# Slope of the saturation front as a measure of initial sticking

## Statement

A deep cylindrical hole of radius $R$ is dosed with a gas that is taken up irreversibly by its wall. The sticking probability is $s_0(1-\theta)$, where $\theta$ is the fraction of wall sites already covered. Let $z$ be the depth below the mouth, and let $m$ be the magnitude of $\partial\theta/\partial z$ at the depth where $\theta=1/2$. While the floor is still uncovered,

$$
m=\frac{1}{R}\sqrt{\frac{3}{8}\left(\ln 2-\frac12\right)s_0}\,,
\qquad
s_0=\frac{8R^2m^2}{3\left(\ln 2-\frac12\right)} .
$$

The numerical form is $m = K\sqrt{s_0}/R$ with $K =$ 0.269. Dose time, gas pressure, molecular speed and site density do not appear.

If the floor has the same reactive surface as the wall and has reached a coverage $\theta_L<1/2$, the slope is

$$
m=\frac1R\sqrt{\frac{3s_0}{8}\left[G\!\left(\tfrac12\right)-G(\theta_L)+\frac{3s_0}{32}\theta_L^2\right]}\,,
\qquad G(\theta)=-\ln(1-\theta)-\theta .
$$

The first formula is the limit $\theta_L\to0$ of the second, since $G(1/2)=\ln2-1/2$ and $G(0)=0$.

## Premises and conventions

1. The hole has constant radius $R$ and a flat floor at $z=L$. The film grown during the dose does not change $R$.
2. Molecules collide with the surface and not with each other. They leave the surface diffusely, following the cosine law. The temperature is uniform, and $\bar v$ is the mean molecular speed.
3. The number density $n(z,t)$ depends on depth and time. It varies linearly over the length of a flight. The rate at which molecules strike unit area of wall or floor is $n\bar v/4$.
4. The diffusion coefficient is that of a hole whose wall re-emits every molecule. Uptake enters as a separate loss term.
5. Uptake is irreversible, with probability $s_0(1-\theta)$ per impact and $0<s_0\le1$. Each molecule taken up covers one site. There are $N$ sites per unit area, and reaction products cover none.
6. The gas is quasi-steady: the term $\partial n/\partial t$ is dropped from the gas balance.
7. The dose starts at $t=0$ with $\theta=0$ everywhere, and $n>0$ during the dose. The density at the mouth may vary with time in any way. At the time of the reading, the coverage exceeds $1/2$ at the mouth and is below $1/2$ at the floor.

Subscripts $z$ and $t$ denote partial derivatives.

## Proof

### Step 1: the Knudsen diffusion coefficient

Consider a point in the cross-section at depth $z$, and a direction of flight at angle $\alpha$ to the axis with azimuth $\varphi$. Let $\rho$ be the distance from the point back to the wall, measured in the plane of the cross-section. A molecule arriving in this direction left the wall at depth $z-\rho\cot\alpha$, where the density was $n-n_z\rho\cot\alpha$. The net flux at the point is therefore

$$
J_{\text{point}}=\frac{\bar v}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^{\pi}\!d\alpha\,\sin\alpha\cos\alpha\,\bigl(n-n_z\,\rho\cot\alpha\bigr).
$$

The term in $n$ integrates to zero. The other term contains

$$
\int_0^\pi\cos^2\alpha\,d\alpha=\frac{\pi}{2}.
$$

Next, average $\rho$ over the cross-section at fixed $\varphi$. A chord at distance $y$ from the centre has length $2\sqrt{R^2-y^2}$. The integral of the distance to one end along this chord is half the squared length, $2(R^2-y^2)$. Hence

$$
\langle\rho\rangle=\frac{1}{\pi R^2}\int_{-R}^{R}2(R^2-y^2)\,dy=\frac{8R}{3\pi}.
$$

This mean is the same for every azimuth, so the integral over $\varphi$ contributes $2\pi\langle\rho\rangle=16R/3$. The averaged flux is

$$
J=-\frac{\bar v}{4\pi}\cdot\frac{\pi}{2}\cdot\frac{16R}{3}\,n_z=-D\,n_z,
\qquad D=\frac23R\bar v .
$$

### Step 2: the gas balance

In a slice of thickness $dz$, diffusion supplies $\pi R^2D\,n_{zz}\,dz$ molecules per unit time. The wall area is $2\pi R\,dz$, and it removes $2\pi R\,dz\,s_0(1-\theta)n\bar v/4$. Equating the two gives

$$
n_{zz}=\frac{2}{R}\,\frac{\bar v}{4}\,\frac{s_0}{D}(1-\theta)n=k^2(1-\theta)n,
\qquad k^2=\frac{3s_0}{4R^2}.
$$

The speed cancels because both diffusion and impact are proportional to it.

### Step 3: the surface balance

Each uptake event covers one site, so

$$
\theta_t=a\,n(1-\theta),\qquad a=\frac{s_0\bar v}{4N}.
$$

Define $u=-\ln(1-\theta)$, which is equivalent to $\theta=1-e^{-u}$. Then

$$
u_t=\frac{\theta_t}{1-\theta}=a\,n .
$$

Thus $u$ is the local gas exposure in scaled form.

### Step 4: integration over time

Differentiate $u_t=an$ twice with respect to $z$, then insert the gas and surface balances:

$$
(u_{zz})_t=a\,n_{zz}=k^2a\,n(1-\theta)=k^2\theta_t .
$$

Both $u$ and $\theta$ vanish at $t=0$ for every depth. Integration from zero to $t$ gives

$$
u_{zz}=k^2\theta=k^2\left(1-e^{-u}\right).
$$

Time has dropped out of the equation for the profile. No property of the mouth density was used, so a pulsed or drifting supply leads to the same equation.

### Step 5: the condition at the floor

The diffusive flux arriving at $z=L$ equals the uptake there:

$$
-D\,n_z=s_0(1-\theta)\frac{n\bar v}{4}
\quad\Longrightarrow\quad
n_z=-\frac{3s_0}{8R}(1-\theta)n .
$$

Multiplication by $a$ turns this into $(u_z)_t=-(3s_0/8R)\,\theta_t$. Integration over time yields

$$
u_z(L)=-\frac{3s_0}{8R}\,\theta_L .
$$

This also fixes the sign of the slope. For $z<L$,

$$
u_z(z)=u_z(L)-k^2\int_z^L\theta\,dz'<0 ,
$$

so coverage falls steadily with depth. By premise 7 there is one depth at which $\theta=1/2$.

### Step 6: integration over depth

The function $G$ can be written in terms of $u$ as $G=u+e^{-u}-1$. Its derivative along the hole is $G_z=(1-e^{-u})u_z=\theta u_z$. Multiplying the profile equation by $2u_z$ therefore gives

$$
\left(u_z^2\right)_z=2k^2G_z .
$$

Integrate from $z$ to $L$ and insert the floor condition. Since $(3s_0/8R)^2=2k^2\cdot 3s_0/32$,

$$
u_z^2=2k^2\left[G(\theta)-G(\theta_L)+\frac{3s_0}{32}\theta_L^2\right].
$$

### Step 7: the slope at half coverage

From $\theta=1-e^{-u}$ follows $\theta_z=(1-\theta)u_z$. With the negative root from Step 5,

$$
\theta_z=-k(1-\theta)\sqrt{2\left[G(\theta)-G(\theta_L)+\frac{3s_0}{32}\theta_L^2\right]} .
$$

At $\theta=1/2$ the squared slope is $k^2/2$ times the bracket, and $k^2/2=3s_0/(8R^2)$. This is the formula for finite $\theta_L$ in the statement. Letting $\theta_L\to0$ leaves $G(1/2)=\ln2-1/2$ in the bracket and completes the proof.

## Consequences for reading a profile

### The front keeps its shape

For $\theta_L\to0$ the profile obeys

$$
\theta_z=-k\,g(\theta),\qquad g(\theta)=(1-\theta)\sqrt{2G(\theta)} .
$$

The right side contains neither $z$ nor $t$. Two profiles taken at different times are therefore shifted copies of each other over the range of coverages they share. The mouth need not be saturated: a mouth coverage above $1/2$ suffices for the reading.

### Errors of slope and radius

Since $s_0\propto R^2m^2$, small relative errors propagate as

$$
\frac{\delta s_0}{s_0}=2\,\frac{\delta m}{m}+2\,\frac{\delta R}{R}.
$$

### Effect of a partly covered floor

Suppose the formula for an uncovered floor is applied to a profile with floor coverage $\theta_L$. It returns an apparent value

$$
s_{\text{app}}=s_0\left[1-\frac{G(\theta_L)-\frac{3}{32}s_0\theta_L^2}{\ln2-\frac12}\right].
$$

The series $G(\theta)=\theta^2/2+\theta^3/3+\dots$ has positive terms, so $G(\theta_L)\ge\theta_L^2/2$. This exceeds $3s_0\theta_L^2/32$ for $s_0\le1$ and $\theta_L>0$. The apparent sticking probability is then too low.

The ratio $s_{\text{app}}/s_0$ starts out flat at 1 and falls ever more steeply as the floor coverage rises. It is plotted against $\theta_L$ for an assumed $s_0=$ 0.01 and for the upper limit $s_0=1$; the hole radius does not enter. The curve for $s_0=1$ lies higher, since the floor term $\frac{3}{32}s_0\theta_L^2$ offsets part of the error.

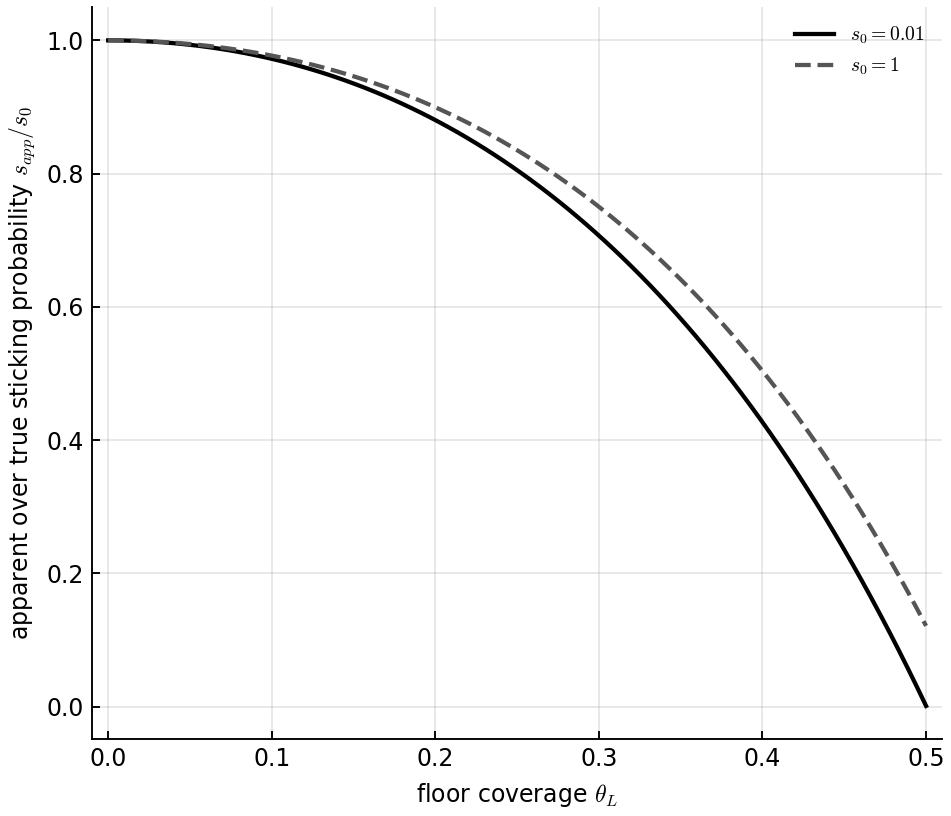

The distance from the half-coverage point to the floor follows from $dz=d\theta/\theta_z$. With the substitution $\theta=\theta_L+y^2$,

$$
\ell=\frac1k\int_0^{\sqrt{1/2-\theta_L}}
\frac{2y\,dy}{(1-\theta)\sqrt{2\left[G(\theta)-G(\theta_L)+\frac{3}{32}s_0\theta_L^2\right]}} .
$$

### The steepest point is not the half-coverage point

For an uncovered floor, the squared slope is proportional to $(1-\theta)^2G(\theta)$. Its derivative is

$$
(1-\theta)\left[\theta-2G(\theta)\right]=(1-\theta)\,h(\theta),
\qquad h(\theta)=3\theta+2\ln(1-\theta).
$$

The function $h$ starts at zero with slope $1$, is concave, and tends to $-\infty$ as $\theta\to1$. It therefore has one zero $\theta_*$ between 0 and 1, where it changes from positive to negative. The slope is greatest there, at $\theta_*=$ 0.583.

At this point $G(\theta_*)=\theta_*/2$. Inserting the greatest slope in place of $m$ multiplies the inferred $s_0$ by

$$
\frac{2\theta_*(1-\theta_*)^2}{\ln2-\frac12},
$$

which equals 1.050. The slope must therefore be taken at the stated coverage.

### A reading from two coverages

A discretised profile supplies coverages at separate depths. Let $\Delta z$ be the distance between the depths with coverages $\theta_b>\theta_a$. For an uncovered floor, integration of the profile equation gives

$$
\Delta z=\frac{1}{k}\int_{\theta_a}^{\theta_b}\frac{d\theta}{g(\theta)}
\quad\Longrightarrow\quad
s_0=\frac{4R^2}{3\,\Delta z^2}\left[\int_{\theta_a}^{\theta_b}\frac{d\theta}{g(\theta)}\right]^2 .
$$

This relation contains the curvature of the profile. The secant slope $(\theta_b-\theta_a)/\Delta z$ becomes $m$ when both coverages approach $1/2$.

## Numerical illustration: TiCl₄ on hydroxylated TiO₂

Take a model hole of radius 50 nm with walls of hydroxylated TiO₂, dosed with TiCl₄. The initial sticking probability is an assumed parameter, $s_0=$ 0.01. The uptake is taken to obey the premises above, so the results belong to this model.

**Uncovered floor.** The slope at half coverage is

$m=K\sqrt{s_0}/R=$ 5.38 × 10⁻⁴ nm⁻¹.

The tangent at this point would cross the full range from $\theta=1$ to $\theta=0$ over $1/m=$ 1860 nm, or 37.2 hole radii.

**Reading from separate points.** The coverages 0.6 and 0.4 lie $\Delta z=$ 376 nm apart. Their secant slope is 5.32 × 10⁻⁴ nm⁻¹. Used as $m$ in the half-coverage formula, it gives an apparent sticking probability of 0.009752, below the value put in. The two-coverage integral removes this difference.

**Partly covered floor.** Let the floor coverage be $\theta_L=$ 0.05. The floor then lies $\ell=$ 1950 nm beyond the half-coverage point. The slope there is 5.365 × 10⁻⁴ nm⁻¹, and the formula for an uncovered floor returns $s_{\text{app}}=$ 0.009933.